# Why does a lamellar period grow by more than 15 percent when the blend holds 15 percent homopolymer?

I am planning a line pattern from lamellae of polystyrene-*block*-polyisoprene. To widen the pitch I want to blend in the two matching homopolymers, polystyrene and polyisoprene, in the same volume ratio as the two blocks. Together they make up a volume fraction $\phi_H =$ 0.15 of the finished blend. For the estimate I assume a neat period $D_0 =$ 30 nm and a polystyrene volume fraction of 0.5 in the diblock.

My first guess was a period larger by the factor 1.15. My notes say instead that, if the homopolymer stays at the domain centres and the area per diblock junction does not change,

$$D=\frac{D_0}{1-\phi_H}.$$

Where does the denominator come from? And can the unchanged area be derived, or must it be put in by hand?

---

## Answer

The denominator appears because $\phi_H$ is a fraction of the *swollen* volume. For your model numbers the period becomes 35.3 nm, a growth of 17.6 percent. Below are two derivations. The first takes the unchanged area as a premise and counts volume. The second makes no premise about the area, minimises a free energy over the period, and gets the unchanged area as a result.

**Conventions.** One period $D$ contains one polystyrene domain, one polyisoprene domain and two interfaces. A diblock chain has volume $v_c$, and its blocks take the fractions $f_S$ and $f_I=1-f_S$ of it. The area per junction, $\sigma$, is the area of one interface divided by the number of junctions on it. A subscript 0 marks the neat diblock at the same temperature. Volumes add on mixing.

### Route 1: count junctions and volume

Take a piece of the stack that is one period thick and has lateral area $A$. Each diblock has one junction, and every junction sits on an interface. Each of the two interfaces has area $A$, so the piece contains

$$n=2\,\frac{A}{\sigma}$$

diblock chains. Their volume is $n v_c$. The whole piece has volume $AD$, of which the diblock fills the fraction $1-\phi_H$. Hence

$$(1-\phi_H)\,AD=2\,\frac{A}{\sigma}\,v_c
\quad\Longrightarrow\quad
D=\frac{2v_c}{\sigma\,(1-\phi_H)}.$$

For the neat diblock the same count gives $D_0=2v_c/\sigma_0$. Dividing the two,

$$\frac{D}{D_0}=\frac{\sigma_0}{\sigma}\,\frac{1}{1-\phi_H}. \tag{1}$$

With $\sigma=\sigma_0$ this is the formula in your notes.

The homopolymer brings volume but no junctions. At fixed $\sigma$ the diblock therefore keeps its total thickness $D_0$ per period, and the homopolymer adds layers of total thickness $\phi_H D$:

$$D=D_0+\phi_H D.$$

Your first guess replaced $\phi_H D$ by $\phi_H D_0$. Putting the equation into itself repeatedly gives $D=D_0(1+\phi_H+\phi_H^2+\dots)$ for $0\le\phi_H<1$, and the guess keeps the first two terms.

The period $D$ at unchanged area per junction is plotted against the homopolymer fraction $\phi_H$, together with your first guess, both for $D_0=$ 30 nm. The two curves leave the neat period with the same slope, then separate increasingly as homopolymer is added. At your blend the guess falls short by 0.79 nm.

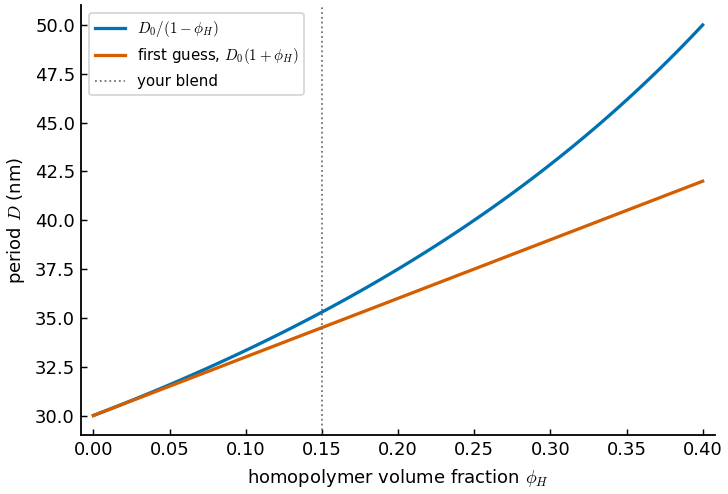

### Route 2: minimise the free energy over the period

Now $\sigma$ is free to change. The period is set by a competition: thicker layers mean less interface per volume, but more strongly stretched blocks.

**Step 1: the path of one block.** Consider a block of $N$ segments with statistical segment length $b$, so that its unperturbed mean-square end-to-end distance is $Nb^2$. Let $z$ be the distance from the interface, and let $n$ now number the segments from the free end. The stretching energy of a path $z(n)$ is

$$E=\frac{3k_BT}{2b^2}\int_0^N\left(\frac{dz}{dn}\right)^2dn .$$

The blocks fill a layer $0<z<h$ at constant density. A potential $U(z)$ per segment enforces this density. In the strong-stretching limit each block follows the path that makes $E+\int U\,dn$ stationary:

$$\frac{3k_BT}{b^2}\frac{d^2z}{dn^2}=\frac{dU}{dz}.$$

The free end carries no tension, so $dz/dn=0$ at $n=0$. The junction lies at $z=0$ for $n=N$. Blocks with different end heights $z_0$ must all reach the interface after the same $N$ segments. A harmonic oscillator has this property, since its quarter period does not depend on its amplitude. The potential is therefore

$$U(z)=U_0-\frac{3\pi^2k_BT}{8N^2b^2}\,z^2,
\qquad
z(n)=z_0\cos\frac{\pi n}{2N}.$$

Inserting the path into $E$ gives

$$E(z_0)=\frac{3k_BT}{2b^2}\,z_0^2\left(\frac{\pi}{2N}\right)^2\frac N2
=\frac{3\pi^2k_BT}{16Nb^2}\,z_0^2 .$$

**Step 2: average over the free ends.** Let $p(z_0)$ be the distribution of end heights. A block whose end is at $z_0$ places $|dn/dz|=\frac{2}{\pi}\,N/\sqrt{z_0^2-z^2}$ segments per unit height at $z<z_0$. Constant density requires

$$\int_z^h p(z_0)\,\frac{2N}{\pi\sqrt{z_0^2-z^2}}\,dz_0=\frac Nh
\qquad (0<z<h).$$

This is solved by

$$p(z_0)=\frac{z_0}{h\sqrt{h^2-z_0^2}},$$

which is normalised. To check the solution, set $u=z_0^2$ and use

$$\frac12\int_{z^2}^{h^2}\frac{du}{\sqrt{(h^2-u)(u-z^2)}}=\frac{\pi}{2}.$$

The mean square end height is $\langle z_0^2\rangle=\frac{2}{3}\,h^2$, so the mean stretching energy per block is

$$\langle E\rangle=\frac{\pi^2k_BT}{8}\,\frac{h^2}{Nb^2}. \tag{2}$$

**Step 3: put the homopolymer in the centre.** Each domain is now a sandwich: a layer of blocks from one interface, a homopolymer core, and a layer of blocks from the other interface. The diblock fraction of the volume is $1-\phi_H$, and half a period belongs to each interface. The block layers therefore have thicknesses

$$h_j=f_j(1-\phi_H)\frac D2,\qquad j=S,I.$$

The core chains are taken to be unstretched, with a free energy that does not depend on $D$. The boundary between blocks and homopolymer of the same species is taken to cost nothing.

**Step 4: add up and minimise.** A unit volume contains interfacial area $2/D$, with tension $\gamma$, and $(1-\phi_H)/v_c$ diblock chains. With equation (2) for both blocks, the $D$-dependent free energy per volume is

$$g(D)=\frac{2\gamma}{D}+\frac{1-\phi_H}{v_c}\,\frac{\pi^2k_BT}{8}\sum_{j}\frac{h_j^2}{N_jb_j^2}
=\frac{2\gamma}{D}+(1-\phi_H)^3K D^2,$$

$$K=\frac{\pi^2k_BT}{32\,v_c}\left(\frac{f_S^2}{N_Sb_S^2}+\frac{f_I^2}{N_Ib_I^2}\right).$$

One factor $1-\phi_H$ counts the chains. The other two come from the square of the layer thickness. Setting the derivative to zero,

$$-\frac{2\gamma}{D^2}+2(1-\phi_H)^3KD=0
\quad\Longrightarrow\quad
D=\left(\frac{\gamma}{K}\right)^{1/3}\frac{1}{1-\phi_H}.$$

The second derivative, $4\gamma/D^3+2(1-\phi_H)^3K$, is positive, so this is a minimum. At $\phi_H=0$ it gives $D_0=(\gamma/K)^{1/3}$. Since $\gamma$ and $K$ do not depend on $\phi_H$,

$$\boxed{D=\frac{D_0}{1-\phi_H}}$$

again. In the scaled variable $x=D/D_0$, the function to minimise is $2/x+(1-\phi_H)^3x^2$. For your blend its minimum lies at $x=$ 1.176.

**The area comes out.** The area per junction is twice the diblock volume per chain divided by the diblock thickness per period:

$$\sigma=\frac{2v_c}{(1-\phi_H)D}=\frac{2v_c}{D_0}=\sigma_0 .$$

The free energy per chain tells the same story. At the minimum $g=3\gamma/D$, and each diblock accounts for a blend volume $v_c/(1-\phi_H)$. Their product is $3\gamma v_c/D_0$, with no $\phi_H$ left in it. The diblock layers keep their neat thickness, and the core moves them apart.

### Your numbers

These are results of the model with your assumed $D_0$ and block fraction.

| Thickness in nm | Neat | Blend |
|---|---|---|
| Period | 30 | 35.3 |
| Diblock, total per period | 30 | 30 |
| Homopolymer, total per period | none | 5.29 |
| Polystyrene domain | 15 | 17.6 |
| Homopolymer core of that domain | none | 2.65 |

Watch how the recipe is written. If $r$ is the homopolymer volume per volume of *diblock*, then $\phi_H=r/(1+r)$ and the formula becomes $D=D_0(1+r)$. Your blend has $r=$ 0.176. Your guessed factor 1.15 belongs to a different blend, with $r=$ 0.15 and thus $\phi_H=$ 0.130.

If the other premises of Route 1 hold, equation (1) also lets you test the area premise. Suppose the neat diblock showed a period of 30 nm and the blend, with all its homopolymer inside the lamellae, a period of 33 nm. Then $\sigma/\sigma_0=D_0/[D(1-\phi_H)]=$ 1.07, so the area per junction would have grown by 6.95 percent.

### What each route assumes

**Both routes** assume flat, periodic lamellae, additive volumes, all junctions on the interfaces, and homopolymer spread evenly over the periods. The split between polystyrene and polyisoprene homopolymer drops out of $D$; their sum enters. Your matched split keeps the overall polystyrene fraction at $f_S$.

**Route 1** assumes in addition that $\sigma=\sigma_0$. It needs no chain model, no interfacial tension and no free-energy minimum. Equation (1) holds wherever the homopolymer sits within the domains; its position matters through its effect on $\sigma$.

**Route 2** does not assume $\sigma=\sigma_0$. In its place it assumes:

- strongly stretched Gaussian blocks, each species with a single block length;
- sharp interfaces whose tension $\gamma$ is not changed by the homopolymer;
- homopolymer confined to the core and absent from the block layers;
- a core free energy independent of $D$, and no cost for the boundary between core and blocks;
- a period that has reached the free-energy minimum, in the neat diblock and in the blend.

So the unchanged area need not be put in by hand: it follows from the premises of Route 2. If you would rather not rely on those, take it as the premise of Route 1 and test it through equation (1) with measured periods of the neat diblock and the blend.